# Worst-case emission time for bulk-trap transfer loss

## Premises and conventions

The device is a p-channel CCD on silicon. The signal carriers are holes, and a trap is called *filled* when it holds a hole.

1. **Traps.** In each transfer a packet meets $N_t$ traps, each of which holds at most one hole. $N_t$ is a mean number and may be less than one; all losses below are means.
2. **Capture.** Capture is instant. While a packet is present, every empty trap is filled at once. The packet has enough holes to do this.
3. **Emission.** A filled trap emits its hole with constant probability per unit time $1/\tau$. The emission time $\tau$ is the same for all $N_t$ traps until several species are introduced.
4. **Clock.** $t=0$ is the instant at which the packet leaves the traps. A hole emitted at $0<t<t_1$ rejoins that packet. A hole emitted later goes to the charge behind it.
5. **Next packet.** The next packet reaches the same traps at $t_2>t_1$. No hole is captured between $0$ and $t_2$.
6. **Loss.** The loss $L$ is the number of holes that a packet gives to the traps of one transfer, less the number that it gets back from them. Holes that a packet receives from earlier packets are booked separately, as deferred charge.

## Step 1: occupancy after the packet has left

Let $n(t)$ be the mean number of filled traps. By premise 2, $n(0)=N_t$. By premises 3 and 5, emission is the one process that changes $n$ for $0<t<t_2$:

$$\frac{dn}{dt}=-\frac{n}{\tau}\quad\Rightarrow\quad n(t)=N_t\,e^{-t/\tau}.$$

## Step 2: balance of one packet

Take a packet that follows an earlier one. Its account has three entries.

**On arrival.** The traps were full when the earlier packet left, and a time $t_2$ has passed. The number still filled is $N_te^{-t_2/\tau}$, so the packet gives up

$$N_t\left(1-e^{-t_2/\tau}\right).$$

**During its stay.** Each emitted hole enters the packet, and the emptied trap takes a hole from the packet at once. The two entries cancel.

**After departure.** The holes emitted before $t_1$ come back:

$$N_t\left(1-e^{-t_1/\tau}\right).$$

The loss is the first entry minus the last:

$$\boxed{L(\tau)=N_t\left[e^{-t_1/\tau}-e^{-t_2/\tau}\right]}$$

The same number follows from the emission side. The probability density of the emission instant is $e^{-t/\tau}/\tau$, and the holes emitted between $t_1$ and $t_2$ number

$$N_t\int_{t_1}^{t_2}\frac{e^{-t/\tau}}{\tau}\,dt=N_t\left[e^{-t_1/\tau}-e^{-t_2/\tau}\right].$$

So the loss of each following packet equals the charge deferred in one interval between packets.

**First packet.** If the traps are empty when the first packet arrives, it gives up $N_t$ holes and gets back $N_t(1-e^{-t_1/\tau})$. Its loss is $N_te^{-t_1/\tau}$, which exceeds $L$ by $N_te^{-t_2/\tau}$. It leaves the traps full, so the boxed formula holds from the second packet on.

**Balance of a train.** For $M$ packets that start with empty traps, the summed loss is

$$N_te^{-t_1/\tau}+(M-1)L.$$

The $M-1$ intervals between packets have deferred $(M-1)L$ holes. At time $t_1$ after the last packet has left, $N_te^{-t_1/\tau}$ holes are still trapped. The two sides agree.

## Step 3: the emission time of greatest loss

Define the lost fraction per trap, $f=L/N_t$, and use the rate $s=1/\tau$ as variable:

$$f(s)=e^{-st_1}-e^{-st_2}.$$

Differentiate and take out the first exponential:

$$\frac{df}{ds}=-t_1e^{-st_1}+t_2e^{-st_2}
=t_1e^{-st_1}\left[\frac{t_2}{t_1}\,e^{-s(t_2-t_1)}-1\right].$$

The prefactor is positive. The bracket falls strictly with $s$, from $t_2/t_1-1>0$ at $s=0$ to $-1$ as $s\to\infty$. It therefore has one zero. To the left of it $f$ rises, and to the right $f$ falls, so the zero is the global maximum. Setting the bracket to zero gives

$$e^{s(t_2-t_1)}=\frac{t_2}{t_1}\quad\Rightarrow\quad s_*=\frac{\ln(t_2/t_1)}{t_2-t_1},$$

$$\boxed{\tau_*=\frac{t_2-t_1}{\ln(t_2/t_1)}}$$

The map $s=1/\tau$ is one-to-one for positive $\tau$, so the maximum over $s$ is also the maximum over $\tau$. The number of traps cancels from the condition.

**Limits.** For $\tau\to0$ both exponentials vanish: the holes return before $t_1$. For $\tau\to\infty$ both tend to one: the traps stay full and take nothing from the next packet. The loss goes to zero at both ends.

**Role of the next packet.** For $t_2\to\infty$ at fixed $t_1$, $f\to e^{-t_1/\tau}$, which rises steadily with $\tau$, and $\tau_*\to\infty$. A finite $t_2$ is what produces a maximum at finite $\tau$.

Step 3 is illustrated by the lost fraction $f$ plotted against $\tau$ at fixed $t_1=0.01$ ms, once with $t_2=1$ ms and once in the limit $t_2\to\infty$. The two curves rise together at short emission times. The one with finite $t_2$ then peaks at $\tau_*=0.215$ ms and falls back towards zero, while the other keeps rising towards one.

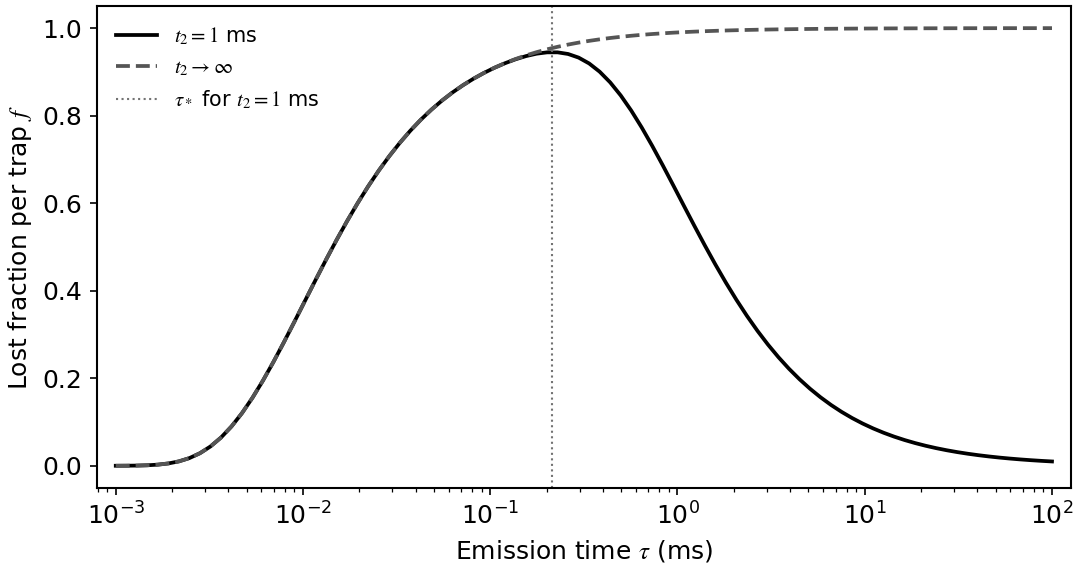

## Step 4: where the worst time lies

Since $\ln(t_2/t_1)=\int_{t_1}^{t_2}dt/t$ and $1/t_2<1/t<1/t_1$ inside the interval,

$$\frac{t_2-t_1}{t_2}<\ln\frac{t_2}{t_1}<\frac{t_2-t_1}{t_1}
\quad\Rightarrow\quad t_1<\tau_*<t_2.$$

A sharper statement compares $\tau_*$ with the geometric mean. Put $u=\tfrac12\ln(t_2/t_1)>0$. Then $t_1=\sqrt{t_1t_2}\,e^{-u}$ and $t_2=\sqrt{t_1t_2}\,e^{u}$, so

$$\tau_*=\sqrt{t_1t_2}\;\frac{e^{u}-e^{-u}}{2u}=\sqrt{t_1t_2}\;\frac{\sinh u}{u}.$$

The series $\sinh u/u=1+u^2/6+\dots$ has positive terms, hence $\tau_*>\sqrt{t_1t_2}$. The midpoint of the interval on a logarithmic time axis is below the worst case.

## Step 5: size of the greatest loss

Let $r=t_2/t_1$. At the maximum

$$\frac{t_1}{\tau_*}=\frac{\ln r}{r-1},\qquad \frac{t_2}{\tau_*}=\frac{r\ln r}{r-1}.$$

The condition of Step 3 says $e^{-t_1/\tau_*}=r\,e^{-t_2/\tau_*}$. Therefore

$$f_*=(r-1)\,e^{-t_2/\tau_*}=(r-1)\,r^{-r/(r-1)}.$$

The greatest loss is $L_*=N_tf_*$. It depends on the two times through their ratio alone. Its trend follows from

$$\frac{d\ln f_*}{dr}=\frac{1}{r-1}-\frac{(r-1)-\ln r}{(r-1)^2}=\frac{\ln r}{(r-1)^2}>0.$$

So $f_*$ rises with $r$, from $0$ for $r\to1$ to $1$ for $r\to\infty$. Two consequences:

- Scaling $t_1$ and $t_2$ by a common factor scales $\tau_*$ by that factor and leaves $f_*$ unchanged. It moves the worst case to another emission time without lowering it.
- Lowering $t_2/t_1$ lowers the worst case itself.

**Several species.** If species $i$ has $N_i$ traps and emission time $\tau_i$, and each trap emits independently, the losses add. Since $f(\tau_i)\le f_*$,

$$L=\sum_iN_i\,f(\tau_i)\le f_*\sum_iN_i.$$

The bound needs no knowledge of the emission times. It is reached when every $\tau_i$ equals $\tau_*$.

## Step 6: shape near the maximum

Let $y=\ln(\tau/\tau_*)$ and $x_j=t_j/\tau$ for $j=1,2$. Then $dx_j/dy=-x_j$, and

$$\frac{df}{dy}=x_1e^{-x_1}-x_2e^{-x_2},$$

$$\frac{d^2f}{dy^2}=x_1(x_1-1)e^{-x_1}-x_2(x_2-1)e^{-x_2}.$$

At $y=0$ the first derivative vanishes, so $x_1e^{-x_1}=x_2e^{-x_2}=q$. This gives

$$\frac{d^2f}{dy^2}=-q\,(x_2-x_1),\qquad f_*=\frac{q}{x_1}-\frac{q}{x_2}=\frac{q\,(x_2-x_1)}{x_1x_2}.$$

Their ratio is $-x_1x_2=-t_1t_2/\tau_*^2$, and the expansion is

$$f=f_*\left[1-\frac{t_1t_2}{2\tau_*^2}\,y^2+O(y^3)\right].$$

By Step 4 the coefficient $t_1t_2/\tau_*^2=(u/\sinh u)^2$ is below one, and it falls as $t_2/t_1$ grows: the maximum becomes flatter in $\ln\tau$.

## Step 7: the temperature of greatest loss

Emission times become temperatures under further premises. The trap level lies at $E=E_t-E_v>0$ above the valence band edge. $E$ and the capture cross-section $\sigma$ do not depend on temperature. The valence band is parabolic with one effective mass $m$, and its holes are nondegenerate at the equilibrium used below. The trap has no degeneracy factor. The emission rate does not depend on the density of free holes.

An empty trap captures at the rate $\sigma vp$, with free-hole density $p$ and mean thermal speed $v=\sqrt{8k_BT/(\pi m)}$. In equilibrium at Fermi level $E_F$, the probability $\phi$ that the trap holds a hole obeys

$$\frac{1-\phi}{\phi}=e^{(E_F-E_t)/k_BT},\qquad p=N_v\,e^{-(E_F-E_v)/k_BT},$$

with $N_v=2\,(2\pi mk_BT/h^2)^{3/2}$. Detailed balance, $\phi/\tau=(1-\phi)\,\sigma vp$, removes $E_F$:

$$\frac1\tau=\sigma vN_v\,e^{-E/k_BT}.$$

The product of speed and density of states is $vN_v=16\pi m(k_BT)^2/h^3$, so

$$\tau(T)=\frac{h^3}{16\pi\sigma m\,(k_BT)^2}\;e^{E/k_BT}.$$

Both factors fall with $T$, so each $\tau$ belongs to one temperature. To find it, put $z=E/(2k_BT)$. Then $(k_BT)^2=E^2/(4z^2)$, and

$$\tau=\frac{h^3z^2e^{2z}}{4\pi\sigma mE^2}\quad\Rightarrow\quad ze^z=2E\sqrt{\frac{\pi\sigma m\tau}{h^3}}.$$

The positive solution is the principal Lambert function $W$, defined by $W(a)e^{W(a)}=a$:

$$T(\tau)=\frac{E}{2k_B\,W\!\left(2E\sqrt{\pi\sigma m\tau/h^3}\right)}.$$

The temperature of greatest loss is $T_*=T(\tau_*)$.

## Numerical illustration: hole traps in a p-channel CCD

Given are $t_1=0.01$ ms and $t_2=1$ ms, so $r=100$. The worst emission time is

$$\tau_*=\frac{t_2-t_1}{\ln(t_2/t_1)}=0.215\ \text{ms},$$

and the greatest lost fraction per trap is $f_*=0.945$.

The model trap has an assumed level $E=0.3$ eV, an assumed cross-section $\sigma=10^{-15}$ cm² and an assumed hole mass of 0.8 free-electron masses. The formulas for $f(\tau)$ and $T(\tau)$ give:

| Emission time | $\tau$ (ms) | Lost fraction $f$ | Model temperature (K) |
|---|---|---|---|
| $t_1$ | 0.01 | 0.368 | 245 |
| $\sqrt{t_1t_2}$ | 0.100 | 0.905 | 215 |
| $\tau_*$ | 0.215 | 0.945 | 206 |
| $t_2$ | 1 | 0.622 | 190 |

For the transfer path, assume $N_t=0.05$ traps met per transfer, 2000 transfers with the same $t_1$ and $t_2$, and an initial packet of 10000 holes. Each transfer meets its own traps, so the mean losses add. At $\tau=\tau_*$ a packet that follows an earlier one loses

$$2000\times N_tf_*=94.5\ \text{holes},$$

which is 0.945 percent of the initial packet. In this model the greatest loss occurs at $T_*=206$ K.